Student: My attempt at the parasitic etch after an incomplete purge is wrong, but I cannot find the line that fails. An Al₂O₃ film is etched in cycles of HF, gas A, and trimethylaluminium (TMA), gas B. HF left over from the purge meets the TMA pulse, and I want the extra thickness Δ removed at one A-to-B switch.

Lecturer: Give the premises first.

Student: The chamber is well mixed and at fixed temperature. It has volume V and a constant pumping speed S, the same for both gases, so its time constant is τ = V/S. Each partial pressure p obeys

V dp/dt = Q − S p,   (1)

where the feed throughput Q of that gas is constant while its valve is open and zero while it is shut. The reactions are taken to be weak, so (1) has no term for uptake or release by surfaces.

The HF valve shuts at pressure p_A0, and the purge lasts t_p. At t = 0 the TMA valve opens into a chamber free of TMA. The steady TMA pressure is p_B0 = Q_B/S, and the pulse is long, so I integrate to infinity. In addition to the self-limited removal, the film recedes at the rate r = k p_A p_B, with k constant and removed thickness counted positive.

Lecturer: Now write out the wrong attempt.

Student: With the abbreviation r₀ = k p_A0 p_B0 exp(−t_p/τ), it reads

p_A(t) = p_A0 exp(−t_p/τ) exp(−t/τ),   (W1)

p_B(t) = p_B0 for t > 0,   (W2)

Δ_wrong = ∫₀^∞ k p_A p_B dt = r₀ ∫₀^∞ exp(−t/τ) dt,   (W3)

Δ_wrong = r₀τ = k p_A0 p_B0 τ exp(−t_p/τ).   (W4, wrong)

That is a length, it is proportional to both pressures, and it vanishes for an infinite purge. What gives it away?

Lecturer: Any numerical multiple of it would pass those checks, so try a bound. Let the pump remove HF as before, but let it remove no TMA at all. Then (1) gives p_B = Q_B t/V = p_B0 t/τ. With the pump acting on TMA, the pressure lies below this at every t > 0, and therefore

Δ < r₀ ∫₀^∞ (t/τ) exp(−t/τ) dt = r₀τ.   (2)

Your answer equals the bound, although the inequality is strict. You have etched as much as a chamber that keeps every TMA molecule it receives. That is the symptom.

Student: Two equal integrals still don't tell me which line is at fault.

Lecturer: Look at the start of the pulse. Your etch runs at the full rate r₀ as the valve opens, before any TMA has entered. For all 0 < t < τ, you have put more TMA in the chamber than the valve has delivered. The faulty line is (W2). Line (W1) solves (1) with the right starting value, but (W2) ignores p_B(0) = 0. You let the chamber empty with time constant τ and fill in no time.

Student: But the pulse is long. The rise takes a few τ, and I can make the pulse as many τ as I like. Why should the beginning matter?

Lecturer: Because the integrand is weighted by the HF, which decays on that same time scale. Lengthening the pulse does not change the early interval in which the two gases overlap. Solve (1) from p_B(0) = 0:

p_B(t) = p_B0 [1 − exp(−t/τ)].   (3)

Multiplying by k and by (W1) gives

r(t) = r₀ [exp(−t/τ) − exp(−2t/τ)].   (4)

The first term integrates to τ and the second to τ/2, so

Δ = r₀ (τ − τ/2) = ½ k p_A0 p_B0 τ exp(−t_p/τ).   (5)

You kept the first term of (4) and lost the second.

Student: Why should it come to one half, whatever the value of τ?

Lecturer: Put u = exp(−t/τ), the fraction of the leftover HF still present. The TMA then stands at the fraction 1 − u of its final pressure. Since dt = −τ du/u,

Δ = r₀τ ∫₀¹ (1 − u) du = r₀τ/2.

Averaged with the HF as weight, the TMA is at half pressure. The rate r₀u(1 − u) starts from zero and peaks at r₀/4 when t = τ ln 2, so your peak rate is four times too high.

The gap between your rate and the true rate (4) is widest as the valve opens and closes within a few τ, once most of the HF has gone. The plot shows both as r/r₀ against t/τ, so it holds for any τ and r₀, together with the integrand of the bound (2). Your curve and that of the bound differ in shape but enclose the same area, twice the area under the true rate.

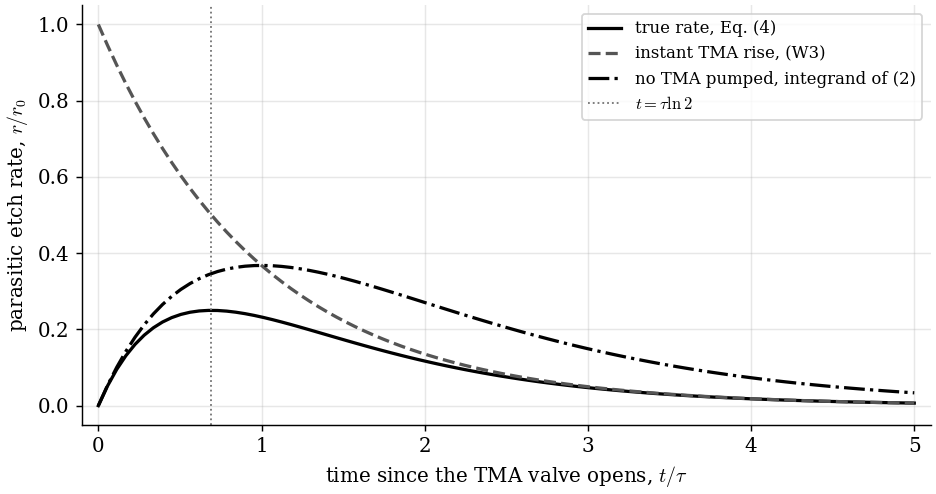

Student: Suppose I measure Δ for a series of purge times, and my formula fits.

Lecturer: It will fit data that follow (5), because both formulas give the slope −1/τ for the natural logarithm of Δ against t_p. Your fit would return half the true k. To expose that, obtain k separately from the steady rate k p_A p_B, with both gases flowing at known pressures.

You can also follow the thickness in situ during the pulse. Subtract a trace taken after a complete purge, assuming the self-limited removal is the same in both. By (4), the remainder up to time t is

δ(t) = (r₀τ/2) [1 − exp(−t/τ)]².   (6)

This begins quadratically, as r₀t²/(2τ). Your version, r₀τ[1 − exp(−t/τ)], begins linearly, as r₀t.

Student: With a finite pulse I should recover something. My square pulse has too much TMA at the start, but it omits the TMA that lingers at the end.

Lecturer: Take a pulse of length t_B and write w = exp(−t_B/τ). Your square pulse gives r₀τ(1 − w). Equation (6) gives (r₀τ/2)(1 − w)² up to the closing of the valve. After that both gases decay, so the rate falls from r₀w(1 − w) with time constant τ/2. The complete tail adds (r₀τ/2)w(1 − w), and the sum is

Δ(t_B) = (r₀τ/2)(1 − w).   (7)

You are too high by a factor of 2 at every pulse length.

Student: Is there any limit in which the instant rise is right?

Lecturer: Yes, if you drop the premise of a common time constant. Let HF decay with τ_A and TMA rise with τ_B. For a long pulse the time integral becomes τ_A − τ_Aτ_B/(τ_A + τ_B), so

Δ = k p_A0 p_B0 exp(−t_p/τ_A) τ_A²/(τ_A + τ_B).   (8)

The instant rise overestimates this by the factor 1 + τ_B/τ_A. Your answer is the limit τ_B/τ_A → 0, whereas your premises set that ratio to 1.

Student: Then how much does the slip cost for HF and TMA on Al₂O₃?

Lecturer: Take a model with assumed values: τ = 0.5 s, p_A0 = 20 Pa, p_B0 = 10 Pa, k = 0.001 nm/(Pa² s), a purge of 1 s and a self-limited removal d₀ = 0.05 nm per cycle. The results belong to this model. Let the TMA pulse be long and the purge after it complete, so that each cycle removes d₀ + Δ. Then r₀ = 0.0271 nm/s, and the two calculations give:

Parasitic etch per switch: wrong 0.0135 nm, mended 0.00677 nm.

Ratio to d₀: wrong 27.1%, mended 13.5%.

Depth after 200 cycles: wrong 12.7 nm, mended 11.4 nm.

If you chose the number of cycles from (W4), the etch would stop 1.35 nm short of the intended depth.

Student: At least my formula errs on the safe side when I choose the purge.

Lecturer: With the true k it does, and you pay in cycle time. Require Δ ≤ εd₀ for a tolerance ε. Equation (5) gives

t_p ≥ τ ln[k p_A0 p_B0 τ/(2εd₀)].   (9)

For ε = 1%, the model needs 2.30 s, while (W4) demands 2.65 s. The lost half sits inside the logarithm, so whenever a purge is needed to meet the tolerance, the excess is τ ln 2, independent of k and of both pressures. Here that is 0.347 s per cycle, or 69.3 s over the 200 cycles.